# Sub-fin barrier after the source and drain depletion regions merge

## Question

A p-type silicon mesa runs beneath a stack of nanosheets, from an n-type source at $x=0$ to an n-type drain at $x=L$. Its acceptor density $N$ is uniform. The source and drain depletion regions have merged, so the mesa is fully depleted.

(a) State when the two depletion regions merge.
(b) Find the electrostatic potential in the mesa.
(c) Locate the top of the electron barrier.
(d) Find the barrier height seen from the source edge for every drain bias $V_d\ge 0$.
(e) Verify the height by a separate argument and derive its dependence on bias and length.
(f) Evaluate the barrier for the mesa specified in the last section.

## Premises and conventions

1. All quantities depend on $x$ alone. The equations are in SI form, $q>0$ is the elementary charge, and $\varepsilon$ is the uniform permittivity of the mesa (relative permittivity times $\varepsilon_0$).
2. In a depleted part of the mesa every acceptor is ionised, and the charge of mobile electrons and holes is left out. The charge density there is $\rho=-qN$.
3. Source and drain are equally doped, and the potential drop inside each of them is set to zero. The drain edge therefore lies at the potential $V_d$ relative to the source edge:
$$\phi(0)=0,\qquad \phi(L)=V_d .$$
4. The mesa has one composition and one state of strain, so its conduction-band edge follows the potential. Measured from its value at the source edge, the electron energy is
$$U(x)=-q\,\phi(x).$$
5. The barrier seen from the source edge is the highest value of this energy in the mesa:
$$B=\max_{0\le x\le L}U(x).$$
Since $U(0)=0$, this definition gives $B\ge 0$.
6. For part (a), any neutral part of the mesa is held at the potential $-V_{bi}$ relative to the source, where $V_{bi}>0$ is the built-in voltage of the source junction.

Two abbreviations shorten the algebra:
$$a=\frac{qN}{2\varepsilon},\qquad V_0=aL^2=\frac{qNL^2}{2\varepsilon}.$$
The quantity $V_0$ is a voltage.

## (a) When the depletion regions merge

Consider first a mesa long enough to keep a neutral part. Let the source depletion region have width $W_s$. Poisson's equation in it is
$$\phi''=-\frac{\rho}{\varepsilon}=\frac{qN}{\varepsilon}=2a .$$
The field vanishes at the boundary with the neutral part, so $\phi'(W_s)=0$. One integration gives $\phi'(x)=-2a(W_s-x)$. A second integration, from $0$ to $W_s$, gives the total change of potential:
$$\phi(W_s)-\phi(0)=-2a\int_0^{W_s}(W_s-x)\,dx=-aW_s^2 .$$
This change equals $-V_{bi}$. At the drain the same calculation applies with a total drop of $V_{bi}+V_d$. Hence
$$W_s=\sqrt{\frac{2\varepsilon V_{bi}}{qN}},\qquad
W_d=\sqrt{\frac{2\varepsilon (V_{bi}+V_d)}{qN}} .$$
A neutral part of length $L-W_s-W_d$ remains as long as this length is positive. The depletion regions have merged when
$$\boxed{\,W_s+W_d\ge L\,}$$
From here on this condition is taken to hold, and $\rho=-qN$ applies throughout $0<x<L$.

## (b) Potential in the merged region

Poisson's equation now reads
$$\phi''(x)=2a,\qquad 0<x<L .$$
Two integrations give
$$\phi(x)=ax^2+C_1x+C_2 .$$
The source condition $\phi(0)=0$ gives $C_2=0$. The drain condition gives
$$aL^2+C_1L=V_d\quad\Longrightarrow\quad C_1=\frac{V_d}{L}-aL .$$
The potential is therefore
$$\phi(x)=-ax(L-x)+\frac{V_d}{L}\,x .$$
The first term comes from the acceptor charge and vanishes at both edges. The second is the linear potential set by the drain bias. Both constants are fixed by the two edge conditions, so the solution is unique.

The electron energy follows from premise 4:
$$U(x)=qa\,x(L-x)-\frac{qV_d}{L}\,x .$$
The acceptor term raises the electron energy inside the mesa, and a positive drain bias lowers it.

## (c) Position of the barrier top

The first and second derivatives of the energy are
$$U'(x)=qa(L-2x)-\frac{qV_d}{L},\qquad U''(x)=-2qa<0 .$$
Because $U''$ is negative everywhere, $U$ is strictly concave and has one stationary point, which is a maximum of the parabola. Setting $U'(x_*)=0$ gives
$$x_*=\frac L2-\frac{V_d}{2aL}
=\frac L2-\frac{\varepsilon V_d}{qNL}
=\frac L2\left(1-\frac{V_d}{V_0}\right).$$
At $V_d=0$ the top lies at mid-length. A positive drain bias moves it towards the source. It lies inside the mesa when $x_*>0$, which for $V_d\ge0$ means
$$0\le V_d<V_0=\frac{qNL^2}{2\varepsilon}.$$
At $V_d=V_0$ the stationary point reaches the source edge.

## (d) Barrier height

**Bias below $V_0$.** The definition of $x_*$ gives $2x_*=L-V_d/(aL)$. Taking the factor $qax$ out of $U$ then yields
$$U(x)=qa\,x\left(L-\frac{V_d}{aL}-x\right)=qa\,x(2x_*-x).$$
Completing the square gives
$$U(x)=qa\left[x_*^2-(x-x_*)^2\right].$$
The bracket is largest at $x=x_*$, which lies inside the mesa. The barrier is
$$B=qa\,x_*^2=\frac{q^2N}{2\varepsilon}\,\frac{L^2}{4}\left(1-\frac{V_d}{V_0}\right)^2 .$$
Inserting $V_0$ gives
$$\boxed{\,B=\frac{q^2NL^2}{8\varepsilon}\left(1-\frac{2\varepsilon V_d}{qNL^2}\right)^2,\qquad 0\le V_d<\frac{qNL^2}{2\varepsilon}\,}$$

**Bias at or above $V_0$.** Here the squared expression may not be used, because its stationary point is no longer inside the mesa. Writing $V_d=V_0+(V_d-V_0)$ in the energy, with $V_0=aL^2$, gives
$$U(x)=-qa\,x^2-\frac{q(V_d-V_0)}{L}\,x .$$
Neither term is positive for $0\le x\le L$. The highest energy is therefore the value $U(0)=0$ at the source edge, and
$$\boxed{\,B=0,\qquad V_d\ge\frac{qNL^2}{2\varepsilon}\,}$$
The two branches join continuously, since the first tends to zero as $V_d\to V_0$.

## (e) Verification and dependences

**Verification with Gauss's law.** The electric field is zero at the barrier top. Between the source edge and the top lies the charge $-qNx_*$ per unit area. Gauss's law therefore gives the field at the source edge:
$$\mathcal E(0)=\frac{qNx_*}{\varepsilon}.$$
It points in the $+x$ direction and pushes electrons back towards the source. The charge density is uniform, so the field falls linearly to zero at $x_*$ and its mean value over this distance is $\mathcal E(0)/2$. The work needed to carry an electron from the source edge to the top is
$$B=q\,\frac{\mathcal E(0)}{2}\,x_*=\frac{q^2N}{2\varepsilon}\,x_*^2 ,$$
in agreement with part (d).

**Agreement with the onset of merging.** Let the depletion regions just touch, so that $L=W_s+W_d$. Part (a) gives $V_{bi}=aW_s^2$ and $V_{bi}+V_d=aW_d^2$, hence
$$V_d=a(W_d^2-W_s^2)=a(W_d-W_s)L .$$
The barrier top then lies at
$$x_*=\frac L2-\frac{V_d}{2aL}=\frac{W_s+W_d}{2}-\frac{W_d-W_s}{2}=W_s ,$$
and its height is $B=qaW_s^2=qV_{bi}$. This is the barrier of the separate source junction, so the merged and unmerged descriptions agree where they meet.

At fixed $V_d$,
$$\frac{\partial x_*}{\partial L}=\frac12+\frac{V_d}{2aL^2}>0 .$$
A mesa shorter than $W_s+W_d$ thus has $x_*<W_s$. If its barrier top is still inside the mesa, its barrier is below $qV_{bi}$. If not, its barrier is zero.

**Dependence on drain bias.** For $0\le V_d<V_0$, differentiation of the boxed result gives
$$\frac{\partial B}{\partial V_d}=-\frac q2\left(1-\frac{V_d}{V_0}\right)=-q\,\frac{x_*}{L}.$$
The barrier falls by $q/2$ per unit of drain bias at $V_d=0$. The magnitude of the slope decreases to zero at $V_0$, where it matches the zero slope of the upper branch.

**Dependence on length.** The length enters both the prefactor and $V_0$. With $u=V_d/V_0$, and with $N$, $\varepsilon$ and $V_d$ held fixed, $\partial u/\partial L=-2u/L$. For $0\le u<1$ this gives
$$\frac{L}{B}\frac{\partial B}{\partial L}=2+\frac{2}{1-u}\,(2u)=\frac{2(1+u)}{1-u}.$$
At zero bias the relative change of the barrier is twice a small relative change of length. The factor grows with drain bias.

**Width of the barrier for tunnelling.** An electron with the energy of the source band edge has $U(x)>0$ for $0<x<2x_*$ when $V_d<V_0$. With motion along $x$ alone, this interval is classically forbidden. Its width is
$$w=2x_*=L\left(1-\frac{V_d}{V_0}\right).$$
Drain bias thus reduces both the height and the width of the barrier that such an electron must tunnel through.

## (f) Numerical illustration

The mesa has $L=$ 25 nm and $N=$ 10¹⁸ cm$^{-3}$. The drain bias is $V_d=$ 0.2 V. The relative permittivity of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). For the merging test, the built-in voltage is assumed to be $V_{bi}=$ 1.0 V.

**Merging test.** The widths from part (a) are
- $W_s=$ 36.0 nm,
- $W_d=$ 39.4 nm.

Their sum exceeds $L$, so the depletion regions have merged and the result of part (d) applies.

**Choice of branch.** The bias at which the barrier vanishes is
$$V_0=\frac{qNL^2}{2\varepsilon},$$
which evaluates to 0.483 V. The applied drain bias is smaller, so the quadratic branch applies, with $V_d/V_0=$ 0.414.

**Barrier.** The results for this model mesa are:

| Quantity | Formula | Value |
|---|---|---|
| Barrier at zero drain bias | $q^2NL^2/(8\varepsilon)$ | 121 meV |
| Position of the top | $x_*=(L/2)(1-V_d/V_0)$ | 7.33 nm |
| Forbidden width at the source-edge energy | $w=2x_*$ | 14.7 nm |
| Relative length sensitivity | $2(1+u)/(1-u)$ | 4.82 |
| Barrier at the applied drain bias | $B=[q^2NL^2/(8\varepsilon)](1-V_d/V_0)^2$ | 41.5 meV |

The drain bias of 0.2 V therefore lowers the sub-fin barrier from 121 meV to **41.5 meV**.

The barrier height $B$ is plotted against drain bias for the mesa length of 25 nm and for one shorter and one longer mesa, with $N=$ 10¹⁸ cm$^{-3}$ and a relative permittivity of 11.7 held fixed. Each curve falls ever more gently until it meets the zero branch at its own $V_0$. The longer mesa has the higher barrier at zero bias and keeps a barrier up to a larger drain bias.

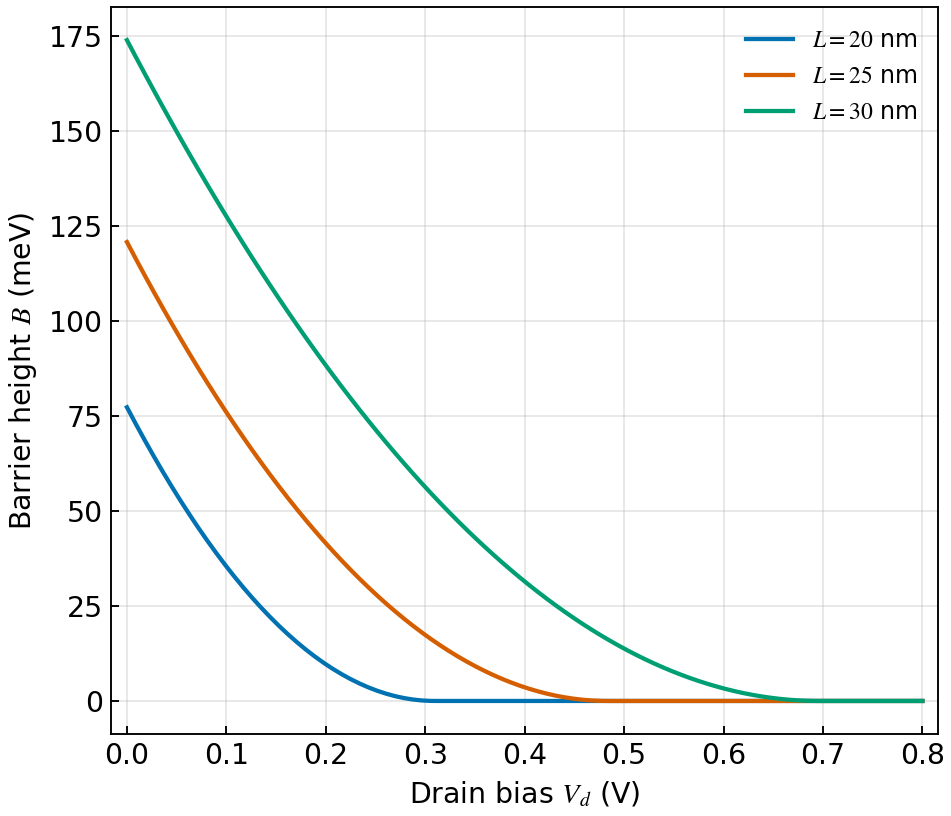

